# Balancing primary spherical aberration with defocus

**Lecturer:** A monochromatic point source on the axis of an optical system is imaged into vacuum. We treat the light as a scalar wave with time dependence $e^{-i\omega t}$, wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$. The image field is a sum of plane waves whose directions make angles $\theta$ with the axis, up to $\sin\theta=\mathrm{NA}<1$, where NA is the numerical aperture. The normalised pupil radius is $\rho=\sin\theta/\mathrm{NA}$. The pupil is the full disc $0\le\rho\le1$, and equal areas of it contribute equal amplitudes, so the pupil average of a function $f(\rho)$ is

$$\langle f\rangle=2\int_0^1 f(\rho)\,\rho\,d\rho .$$

At a chosen point on the axis each wave arrives with the phase factor $e^{ikW}$, where the length $W(\rho)$ is its excess optical path. We study

$$W=A\rho^4+B\rho^2 .$$

The coefficient $A\neq0$ of primary spherical aberration is fixed by the optics, and the defocus coefficient $B$ is ours to choose. The wavefront variance is $\sigma^2=\langle W^2\rangle-\langle W\rangle^2$, and $\sigma$ is the rms wavefront error.

**Student:** Defocus is itself an aberration. How can a second error improve the image, and why should I judge the outcome by a variance?

## Problem 1. What the variance says about the image

**Lecturer:** The Strehl ratio $S=|\langle e^{ikW}\rangle|^2$ is the intensity at our axial point divided by the intensity at the focus of the same system without aberration. Bound $S$ from both sides, using $\sigma$ and the fourth central moment $\mu_4=\langle(W-\langle W\rangle)^4\rangle$.

**Solution.**

**Lecturer:** Write the squared modulus as the amplitude times its conjugate, with two independent pupil points carrying the values $W_1$ and $W_2$. Let $D=W_1-W_2$, and let double brackets denote the average over both points. Then

$$S=\langle\langle e^{ikD}\rangle\rangle=\langle\langle\cos kD\rangle\rangle ,$$

because exchanging the two points reverses the sign of $D$ and so cancels the sine.

**Student:** If you now expand the cosine, I want control of the terms you drop.

**Lecturer:** Integrating $\cos x\le1$ from zero twice, and then twice more, gives for every real $x$

$$1-\frac{x^2}{2}\le\cos x\le1-\frac{x^2}{2}+\frac{x^4}{24}.$$

Put $w=W-\langle W\rangle$, so that $D=w_1-w_2$ and $\langle w\rangle=0$. In the powers of $D$, each term containing a first power of $w_1$ or $w_2$ averages to zero. This leaves $\langle\langle D^2\rangle\rangle=2\sigma^2$ and $\langle\langle D^4\rangle\rangle=2\mu_4+6\sigma^4$, and therefore

$$1-k^2\sigma^2\le S\le1-k^2\sigma^2+\frac{k^4}{12}\left(\mu_4+3\sigma^4\right).\tag{1}$$

The fractional loss of intensity, $1-S$, is at most $k^2\sigma^2$, and it falls short of that value by at most a term of fourth order in the aberration.

**Student:** The mean of $W$ has disappeared. Is a mean path error not an error?

**Lecturer:** A constant added to $W$ multiplies the amplitude by a factor of modulus one. It changes neither $S$ nor $\sigma$, so we may add or drop constants freely.

## Problem 2. The variance on the disc

**Lecturer:** Find $\sigma^2$ as a function of $A$ and $B$.

**Solution.**

**Student:** I would start from $\int_0^1\rho^4\,d\rho=1/5$ for the mean of the quartic term.

**Lecturer:** That integral gives equal weight to rings of equal width, whereas the area of a ring grows in proportion to its radius. Substitute $u=\rho^2$, so that $du=2\rho\,d\rho$. Equal intervals of $u$ are equal areas, and $u$ is uniformly distributed between 0 and 1:

$$\langle\rho^{2n}\rangle=\int_0^1u^n\,du=\frac1{n+1}\qquad(n\ge0).$$

**Student:** Then the mean of $\rho^4$ is $1/3$. With $W=Au^2+Bu$ I get

$$\langle W\rangle=\frac A3+\frac B2,\qquad\langle W^2\rangle=\frac{A^2}5+\frac{AB}2+\frac{B^2}3 .$$

The square of the mean is $A^2/9+AB/3+B^2/4$, and subtracting it leaves

$$\sigma^2=\frac{4}{45}A^2+\frac{AB}{6}+\frac{B^2}{12}.\tag{2}$$

The first and last terms are the variances of the two aberrations taken separately, and both are non-negative. Where is the gain?

**Lecturer:** It is in the middle term. The covariance of the two shapes is $\langle u^3\rangle-\langle u^2\rangle\langle u\rangle=1/4-1/6=1/12$, which is positive because both rise towards the rim. The cross term is $2AB$ times this covariance, so it is negative when $A$ and $B$ have opposite signs. It is linear in $B$ while the cost $B^2/12$ is quadratic, so a sufficiently small defocus of the opposite sign lowers the variance.

## Problem 3. The best defocus

**Lecturer:** Minimise the variance over $B$, and compare the least rms error with the rms error at $B=0$.

**Solution.**

**Student:** The derivative of (2) with respect to $B$ is $(A+B)/6$, which vanishes at $B=-A$. That makes it a stationary point, but I want to see that no other choice does better.

**Lecturer:** Complete the square. Since $4/45-1/12=1/180$,

$$\sigma^2=\frac{A^2}{180}+\frac{(A+B)^2}{12}.\tag{3}$$

The first term does not contain $B$, and the second is positive unless $B=-A$. The global minimum is therefore

$$B=-A,\qquad\sigma_{\min}=\frac{|A|}{\sqrt{180}}=\frac{|A|}{6\sqrt5}.\tag{4}$$

Without refocusing, (2) gives

$$\sigma_0=\frac{2|A|}{3\sqrt5}=4\sigma_{\min}.$$

Refocusing divides the rms error by four and the variance by sixteen. No expansion in $A$ was used, so this holds for any size of $A$.

**Student:** Suppose I overshoot. How far can I go before I am worse off than when I started?

**Lecturer:** By (3), the variance is below its value at $B=0$ when $(A+B)^2<A^2$, that is, for $-2<B/A<0$. At $B/A=-2$ you are back at $\sigma_0$, and the optimum lies halfway along this interval.

## Problem 4. Why the factor is four

**Student:** The four came out of a difference of fractions, so it could be an accident of the rms measure. Would the peak-to-valley error improve by the same factor?

**Lecturer:** Find the shape that survives the balancing, and compare the distribution of its values over the pupil with that of the original aberration.

**Solution.**

**Lecturer:** Centre the area coordinate by putting $t=u-1/2$, which is uniform between $-1/2$ and $1/2$. Substitution gives

$$W=At^2+(A+B)\,t+\frac A4+\frac B2 .\tag{5}$$

Defocus changes the odd term and the constant, and it leaves the even term $At^2$ untouched. The even and odd terms are uncorrelated, since $\langle t\rangle=\langle t^3\rangle=0$, so their variances add.

**Student:** With $\langle t^2\rangle=1/12$ and $\langle t^4\rangle=1/80$, the odd term contributes $(A+B)^2/12$ and the even term contributes $A^2(1/80-1/144)=A^2/180$. That reproduces (3). So $\rho^4$ already contains some defocus, and $B=-A$ takes it out?

**Lecturer:** Yes, and that part carries $15/16$ of its variance. What remains, with the mean subtracted, is

$$A\left(t^2-\frac1{12}\right)=\frac A6\left(6\rho^4-6\rho^2+1\right).$$

The polynomial in the last bracket is the Zernike radial polynomial $R_4^0$. On the disc it is orthogonal to a constant and to $\rho^2$, and its mean square is $1/5$. If we normalise it to unit rms as $\sqrt5\,R_4^0$, its coefficient is $A/(6\sqrt5)$, whose magnitude is $\sigma_{\min}$.

**Student:** I still have no reason for the four.

**Lecturer:** Put $v=2|t|$, which is uniform between 0 and 1, just as $u$ is. The two wavefronts are then

$$W\big|_{B=0}=Au^2,\qquad W\big|_{B=-A}=\frac A4\,v^2-\frac A4 .\tag{6}$$

Apart from a constant, the balanced wavefront has the same distribution of values as an unbalanced one with a quarter of the coefficient. Balancing moves the vertex of the parabola in $u$ from the end of the interval to its middle. This halves the greatest distance from the vertex, and squaring turns the half into a quarter.

The peak-to-valley error therefore falls from $|A|$ to $|A|/4$ as well. The balanced wavefront $A(\rho^4-\rho^2)$ vanishes at the centre and at the rim, and it reaches its extreme value $-A/4$ at $\rho=1/\sqrt2$.

## Problem 5. An objection from rays

**Student:** I would focus where the rays are bunched most tightly. Should that not be the same place?

**Lecturer:** Find the $B$ that minimises the mean square radius of the ray spot, and evaluate the wavefront variance there.

**Solution.**

**Lecturer:** Let $\boldsymbol\rho$ be the position vector in the pupil. At a transverse displacement $\mathbf x$ from our axial point, a plane wave has the phase $k(W+\mathrm{NA}\,\boldsymbol\rho\cdot\mathbf x)$. A ray lands where this phase is stationary with respect to $\boldsymbol\rho$, which gives $\mathbf x=-\nabla_{\rho}W/\mathrm{NA}$. Each ray is weighted by its pupil area.

**Student:** The slope is $dW/d\rho=A\cdot4\rho^3+B\cdot2\rho$, and the moments from Problem 2 give

$$\mathrm{NA}^2\langle|\mathbf x|^2\rangle=4\left(A^2+\frac{4}{3}AB+\frac{B^2}{2}\right)=2\left(B+\frac{4}{3}A\right)^2+\frac{4}{9}A^2 .$$

My spot is smallest at $B/A=-4/3$, which disagrees with your answer.

**Lecturer:** You have minimised the mean square slope of the wavefront, whereas (4) minimises the variance of its height. At your setting, (3) gives

$$\sigma^2=\frac{A^2}{180}+\frac{A^2}{108}=\frac{2}{135}A^2,$$

which is $8/3$ of the least variance. The intensity on the axis is a sum of phase factors, so the heights decide it, as (1) shows.

## Problem 6. Where the axial intensity peaks

**Student:** The least variance gives the best lower bound in (1), and a best bound need not be a best value. My setting might still be brighter.

**Lecturer:** Show that for $|A|\le\lambda$ the Strehl ratio itself is greatest at $B=-A$, and find its value there and at $B=0$.

**Solution.**

**Lecturer:** Write $\delta=A+B$ and drop the constant in (5). The part of the integrand that is odd in $t$ cancels, so the amplitude is

$$\int_{-1/2}^{1/2}e^{ikAt^2}e^{ik\delta t}\,dt=2\int_0^{1/2}e^{ikAt^2}\cos(k\delta t)\,dt .$$

Multiply by the conjugate. The imaginary part cancels under exchange of the two integration variables, leaving

$$S=4\int_0^{1/2}\!\!\int_0^{1/2}\cos\!\left[kA(t_1^2-t_2^2)\right]\cos(k\delta t_1)\cos(k\delta t_2)\,dt_1\,dt_2 .$$

**Student:** The last two cosines are largest at $\delta=0$. But if the first cosine is negative somewhere, enlarging the others could lower the integral.

**Lecturer:** The condition on $A$ excludes that. We have $|t_1^2-t_2^2|\le1/4$, so for $|A|\le\lambda$ the argument of the first cosine is at most $k\lambda/4=\pi/2$ in magnitude. That cosine is then positive throughout the interior of the square. For $\delta\ne0$ the product of the other two is below one almost everywhere, so $S$ is strictly smaller than at $\delta=0$. Under this condition the least variance and the greatest axial intensity occur at the same $B$, and your ray focus is dimmer.

**Student:** For the values I can use (6), since $S$ is an average over the distribution of $W$. Define

$$G(a)=\left|\int_0^1e^{iav^2}\,dv\right|^2 .$$

Then

$$S\big|_{B=0}=G(kA),\qquad S\big|_{B=-A}=G(kA/4).\tag{7}$$

How far are these from the estimate $1-k^2\sigma^2$?

**Lecturer:** The variance of $v^2$ is $4/45$, and its fourth central moment is

$$\int_0^1\left(v^2-\frac13\right)^4dv=\frac19-\frac4{21}+\frac2{15}-\frac4{81}+\frac1{81}=\frac{16}{945}.$$

Inserting both in (1) gives

$$\frac{4a^2}{45}-\frac{16a^4}{4725}\le1-G(a)\le\frac{4a^2}{45}.\tag{8}$$

As $kA\to0$, balancing therefore divides the loss of intensity by a factor that tends to sixteen.

## Problem 7. From a coefficient to a distance

**Student:** I can move the image plane, but I have no dial marked $B$. How far do I move it, and which way?

**Lecturer:** Let $z$ be the axial distance from the plane in which $W=A\rho^4$, counted positive in the direction in which the light travels. Find the $z$ of least variance.

**Solution.**

**Lecturer:** Over the distance $z$ a plane wave gains the phase $kz\cos\theta$. Dropping the constant $z$ from the optical path, we obtain

$$W=Au^2-z\,g(u),\qquad g=1-\sqrt{1-\mathrm{NA}^2u}=\frac{\mathrm{NA}^2}{2}u+\frac{\mathrm{NA}^4}{8}u^2+\dots\tag{9}$$

The paraxial model of defocus keeps the first term of $g$, so that $B=-z\,\mathrm{NA}^2/2$. The condition $B=-A$ and the variance (3) become

$$z_0=\frac{2}{\mathrm{NA}^2}A,\qquad\sigma^2=\frac{A^2}{180}+\frac{\mathrm{NA}^4}{48}(z-z_0)^2 .\tag{10}$$

With our sign convention, a positive $A$ moves the best plane away from the optics. The two terms of the variance are equal at $|z-z_0|=|z_0|/\sqrt{15}$, so within that distance the variance stays at or below twice its minimum.

**Student:** You have discarded a term in $u^2=\rho^4$, which is the very shape we are balancing. I will not accept (10) until I know what that costs.

**Lecturer:** Then keep the full square root. Define $C=\langle u^2g\rangle-\langle u^2\rangle\langle g\rangle$ and $V=\langle g^2\rangle-\langle g\rangle^2$. The variance of (9) is still a quadratic in $z$,

$$\sigma^2=\frac{4}{45}A^2-2zAC+Vz^2 ,\tag{11}$$

and completing the square gives its minimum:

$$z_*=\frac{AC}{V},\qquad\sigma_*=|A|\sqrt{\frac4{45}-\frac{C^2}{V}} .\tag{12}$$

For the averages use $q=\cos\theta=1-g$, which runs from $q_0=\sqrt{1-\mathrm{NA}^2}$ at the rim to 1 at the centre. Since $u=(1-q^2)/\mathrm{NA}^2$ and $du=-2q\,dq/\mathrm{NA}^2$,

$$M_m=\langle q^m\rangle=\frac{2\left(1-q_0^{\,m+2}\right)}{(m+2)\,\mathrm{NA}^2}.$$

**Student:** The variance of $g$ equals that of $q$, and its covariance with $u^2$ has the opposite sign to that of $q$. With $u^2=(1-2q^2+q^4)/\mathrm{NA}^4$ I find

$$V=M_2-M_1^2,\qquad C=\frac{M_1}{3}-\frac{M_1-2M_3+M_5}{\mathrm{NA}^4}.$$

## Problem 8. EUV projection optics

**Lecturer:** Take a model extreme-ultraviolet (EUV) projection system that obeys our premises: a scalar wave, a uniformly filled and unobstructed circular pupil, and no aberration besides primary spherical aberration and defocus. The given numerical aperture is 0.33, the wavelength is 13.5 nm, and $A$ is 1 nm. Find the best focus, the rms error and the loss of axial intensity before and after refocusing. Then compare the paraxial answer with that from the full square root.

**Solution.**

**Student:** Before refocusing, the rms error is $\sigma_0$, or 0.298 nm. By (4) the best defocus coefficient is −1.0 nm, and the rms error falls to 0.0745 nm. By (10) the wafer plane moves 18.4 nm away from the optics. The variance stays at or below twice its minimum within 4.74 nm on either side of that plane.

**Lecturer:** Since $A<\lambda$, Problem 6 shows that this plane also has the greatest axial intensity in the paraxial model of defocus. The phase coefficient $kA$ is 0.465 rad. The estimate $k^2\sigma^2$ of the loss is 1.93 % before refocusing and 0.120 % after. By (8), these exceed the true losses of the model by at most 0.016 and 6.2 × 10⁻⁵ percentage points respectively.

Evaluating $S=|\langle e^{ikW}\rangle|^2$ by integration gives the losses in the last column.

| Choice of plane | $z$ (nm) | $\sigma$ (nm) | $\sigma/\lambda$ | $1-S$ (%) |
|---|---|---|---|---|
| No refocusing | 0 | 0.298 | 0.0221 | 1.91 |
| Smallest ray spot, paraxial defocus | 24.5 | 0.122 | 0.00902 | 0.320 |
| Least variance, paraxial defocus | 18.4 | 0.0745 | 0.00552 | 0.120 |
| Least variance, full square root | 17.9 | 0.0724 | 0.00536 | 0.113 |

The first and third rows are the two cases of (7). Their losses differ by a factor of 15.9, just below the limiting value of sixteen.

**Student:** The last row has a smaller rms error than the value you proved to be the minimum. One of the two must be wrong.

**Lecturer:** They are minima over different families of wavefronts. Equation (4) holds when the added term is a multiple of $\rho^2$, while a displacement of the plane adds a multiple of $g$. At $z=z_0$ the second term of $g$ in (9) contributes $-A\,\mathrm{NA}^2u^2/4$ to $W$. It cancels a fraction $\mathrm{NA}^2/4$ of the spherical aberration, here 2.72 %. That accounts for most of the 2.88 % by which $\sigma_*$ lies below $\sigma_{\min}$. With the full square root, refocusing divides the rms error by 4.12.

**Student:** And if I ignore (12) and put the wafer at the paraxial position?

**Lecturer:** You then stand 0.48 nm beyond $z_*$. Equation (11) gives an rms error of 0.0728 nm there, which is 0.57 % above $\sigma_*$.

The rms error $\sigma$ is plotted against the displacement $z$ of the image plane, from the paraxial result (10) and from the full result (11), for $\mathrm{NA}$ = 0.33 and $A$ = 1 nm. Both curves start from $\sigma_0$ = 0.298 nm; the paraxial one falls to a quarter of that value at 18.4 nm, and the full square root gives a slightly lower minimum at 17.9 nm. The plane of the smallest ray spot, at 24.5 nm, lies well beyond both minima, where the error is rising again.

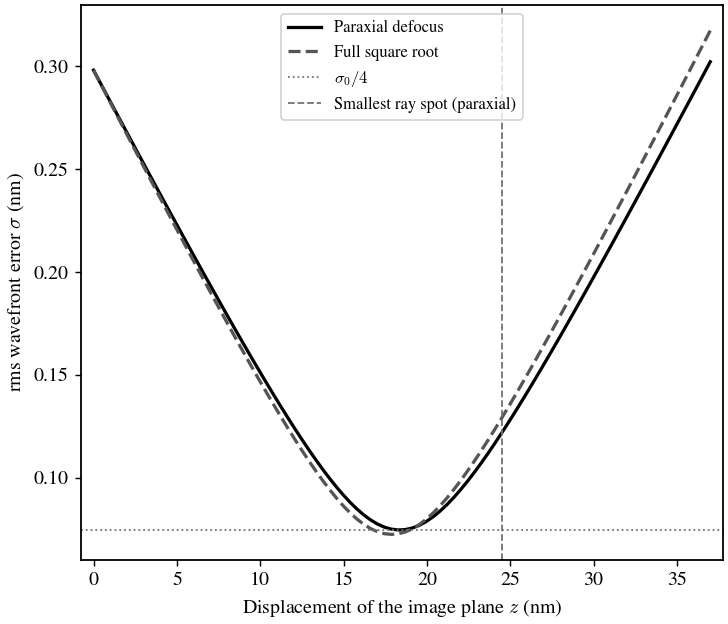

For the wavefront $A\rho^4+B\rho^2$, the answer is $B=-A$ with $\sigma_{\min}=|A|/(6\sqrt5)$, a quarter of the error without refocusing. In this EUV model, that means a focus shift of 18.4 nm, which lowers the rms error from 0.298 nm to 0.0745 nm and raises the Strehl ratio from 0.9809 to 0.9988.